# Logarithmic ablation depth per pulse

## Result and conventions

A laser pulse of incident fluence $F$ (energy per area) falls at normal incidence on a flat film. The depth removed by the pulse is

$$
d=\begin{cases}\dfrac{1}{\alpha}\ln\dfrac{F}{F_{th}}, & F>F_{th},\\ 0, & F\le F_{th},\end{cases}
\qquad F_{th}=\frac{u_c}{\alpha(1-R)} .
$$

The symbols have these meanings:

- $z$ is the depth into the film, measured from the surface as it was before the pulse.
- $\alpha$ is the absorption coefficient for intensity, so that light falls by a factor $e$ over the length $1/\alpha$.
- $R$ is the fraction of the incident fluence lost by reflection, with $0\le R<1$.
- $u_c$ is the critical absorbed energy per volume, counted from the state of the film before the pulse.

The model system is a polyimide film under an ArF laser of wavelength 193 nm. Its parameters are assumed: $\alpha$ = 0.02 nm⁻¹, $R$ = 0.1 and $u_c$ = 5000 J/cm³. The numbers below therefore belong to this model.

Both derivations treat the film as a half-space $z\ge 0$ with uniform properties, and the fluence as uniform across the irradiated area. The first finds the removed depth from the energy profile of the complete pulse. The second follows the removal front during the pulse and balances the energy of the film that remains.

## Derivation 1: the profile of the complete pulse

Here the film stays in place until the pulse has ended. Removal is then decided at each depth by the energy absorbed there.

**Step 1: fluence inside the film.** The fraction $1-R$ enters the film. By the Beer–Lambert law with constant $\alpha$, the fluence that reaches depth $z$ is

$$
F(z)=(1-R)\,F\,e^{-\alpha z}.
$$

**Step 2: absorbed energy density.** The slab between $z$ and $z+dz$ absorbs the difference between the fluence entering and the fluence leaving it. The absorbed energy per volume is

$$
u(z)=-\frac{dF(z)}{dz}=\alpha(1-R)\,F\,e^{-\alpha z}.
$$

**Step 3: the removed region.** The film is removed where $u(z)>u_c$. Since $u(z)$ decreases with depth, this region is either empty or a single layer that starts at the surface.

The largest density is $u(0)=\alpha(1-R)F$. The layer exists if this value exceeds $u_c$, which is the condition

$$
F>\frac{u_c}{\alpha(1-R)}=F_{th}.
$$

**Step 4: the lower edge.** Above threshold, the layer ends at the depth $d$ where $u(d)=u_c$:

$$
\alpha(1-R)\,F\,e^{-\alpha d}=u_c
\quad\Longrightarrow\quad
e^{\alpha d}=\frac{\alpha(1-R)F}{u_c}=\frac{F}{F_{th}} .
$$

Taking the logarithm gives

$$
d=\frac{1}{\alpha}\ln\frac{F}{F_{th}} .
$$

## Derivation 2: energy balance at a moving front

Now each layer leaves as soon as its absorbed energy density reaches $u_c$, while the pulse is still on. Let $\Phi$ be the incident fluence delivered so far, which rises from $0$ to $F$. Let $y(\Phi)$ be the depth of the front and $W(\Phi)$ the absorbed energy per area stored in the film below it.

The ejected matter stays in the beam. It is assumed to attenuate the light as it did when it was part of the film, so a removed thickness $y$ still transmits the fraction $e^{-\alpha y}$. The reflected fraction $R$ is lost before the light enters this column, and the front itself reflects nothing.

**Step 1: onset of removal.** Before any removal, all the energy that has entered is stored in the film:

$$
W=(1-R)\Phi .
$$

Each increment of light is absorbed with a profile proportional to $e^{-\alpha z}$, so the stored profile has the same shape. Its maximum is at the surface, which is the first place to reach $u_c$. At that moment the profile is $u_c e^{-\alpha z}$, and

$$
W=\int_0^\infty u_c\,e^{-\alpha z}\,dz=\frac{u_c}{\alpha}.
$$

Equating the two expressions for $W$ gives the fluence at onset, $\Phi=u_c/[\alpha(1-R)]=F_{th}$.

**Step 2: the stored energy stays constant.** Let $s=z-y$ be the distance below the front. Two processes change the profile after onset:

- New light adds a contribution proportional to $e^{-\alpha s}$.
- An advance of the front by $dy$ turns $e^{-\alpha s}$ into $e^{-\alpha(s+dy)}=e^{-\alpha\,dy}e^{-\alpha s}$, which has the same shape.

The profile therefore remains proportional to $e^{-\alpha s}$. Its value at the front stays at $u_c$: a layer that reaches $u_c$ leaves, and a layer below $u_c$ remains. The profile is $u_c e^{-\alpha s}$ throughout removal, so $W=u_c/\alpha$ does not change.

**Step 3: energy balance.** While the incident fluence grows by $d\Phi$, the energy per area that passes the front into the film is $(1-R)e^{-\alpha y}d\Phi$. The layer $dy$ that leaves carries away $u_c\,dy$. Hence

$$
dW=(1-R)e^{-\alpha y}\,d\Phi-u_c\,dy=0,
$$

and the front obeys

$$
\frac{dy}{d\Phi}=\frac{1-R}{u_c}\,e^{-\alpha y},
\qquad y(F_{th})=0 .
$$

Energy that the ejected matter absorbs later does not enter this balance, which counts the film below the front.

**Step 4: integration.** Separate the variables and integrate from onset to the end of the pulse:

$$
\int_0^d e^{\alpha y}\,dy=\frac{1-R}{u_c}\int_{F_{th}}^{F}d\Phi
\quad\Longrightarrow\quad
\frac{e^{\alpha d}-1}{\alpha}=\frac{(1-R)(F-F_{th})}{u_c}.
$$

Multiply by $\alpha$ and use $\alpha(1-R)/u_c=1/F_{th}$:

$$
e^{\alpha d}-1=\frac{F}{F_{th}}-1
\quad\Longrightarrow\quad
d=\frac{1}{\alpha}\ln\frac{F}{F_{th}} .
$$

If the pulse ends before onset, no layer leaves and $d=0$.

## What each route assumes

Both routes share these premises:

- Absorption is linear, with $\alpha$ and $R$ constant during the pulse.
- Absorbed energy stays in the layer that absorbed it until removal is decided. Heat conduction is left out.
- One value $u_c$ decides removal at every depth.

They differ in the following points:

| Point | Derivation 1 | Derivation 2 |
|---|---|---|
| Time of removal | after the pulse | during the pulse, as soon as $u_c$ is reached |
| Matter above the final front | solid film throughout the pulse | ejected matter with unchanged attenuation |
| Origin of the threshold | surface value of the energy density | total energy stored at onset |
| Origin of the logarithm | inversion of an exponential profile | integration of a front equation |

The attenuation by ejected matter is essential to the second route. Suppose instead that this matter is transparent, with the other premises unchanged. The factor $e^{-\alpha y}$ in the front equation becomes $1$, and integration gives a linear law:

$$
d_{\text{transp}}=\frac{(1-R)(F-F_{th})}{u_c}=\frac{1}{\alpha}\left(\frac{F}{F_{th}}-1\right).
$$

For $x=F/F_{th}>1$,

$$
\ln x=\int_1^x\frac{dv}{v}<\int_1^x dv=x-1 ,
$$

so the transparent case gives the greater depth at every fluence above threshold.

## Numbers for the model film

The assumed parameters give an absorption length $1/\alpha$ of 50 nm and a threshold $F_{th}$ of 0.0278 J/cm². For three chosen fluences the two laws give:

| $F$ (J/cm²) | $d$, attenuating ejecta (nm) | $d_{\text{transp}}$, transparent ejecta (nm) |
|---|---|---|
| 0.05 | 29.4 | 40 |
| 0.1 | 64.0 | 130 |
| 0.2 | 98.7 | 310 |

Each row doubles the fluence of the row before. Under the logarithmic law, a doubling above threshold adds the fixed depth $(\ln 2)/\alpha$, here 34.7 nm.

How much does the removed depth depend on whether the ejected matter attenuates the beam? The figure shows both laws against the incident fluence, with $\alpha$ = 0.02 nm⁻¹, $R$ = 0.1 and $u_c$ = 5000 J/cm³ held fixed. The two curves leave zero together at $F_{th}$, then separate steadily as the logarithmic one flattens and the transparent one rises in a straight line.

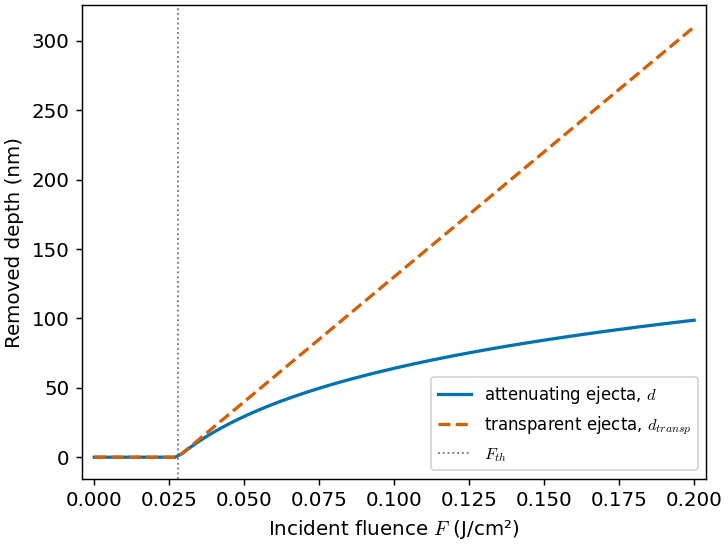

## Consequences for process control

**Fluence tolerance.** If the fluence changes from $F$ to $(1+\varepsilon)F$ and both values lie above threshold, the depth changes by

$$
\Delta d=\frac{\ln(1+\varepsilon)}{\alpha},
$$

whatever the value of $F$. A rise of 5 % deepens the cut by 2.44 nm in the model film.

**Calibration.** Two depths $d_1$ and $d_2$, obtained at different fluences $F_1$ and $F_2$ above threshold, determine both constants of the law:

$$
\alpha=\frac{\ln(F_2/F_1)}{d_2-d_1},\qquad F_{th}=F_1e^{-\alpha d_1}.
$$

These constants fix the ratio $u_c/(1-R)=\alpha F_{th}$. To find $u_c$ itself, $R$ must be known separately.

**Energy left in the film.** Above threshold, the energy per area that remains below the final front is

$$
\int_d^\infty u(z)\,dz=(1-R)Fe^{-\alpha d}=(1-R)F_{th}=\frac{u_c}{\alpha}.
$$

It does not depend on $F$ and equals 0.0250 J/cm² in the model film. As a share of the absorbed energy it is $F_{th}/F$, which is 27.8 % at 0.1 J/cm². Under the premises of either derivation, a higher fluence cuts deeper and leaves the same energy per area in the film.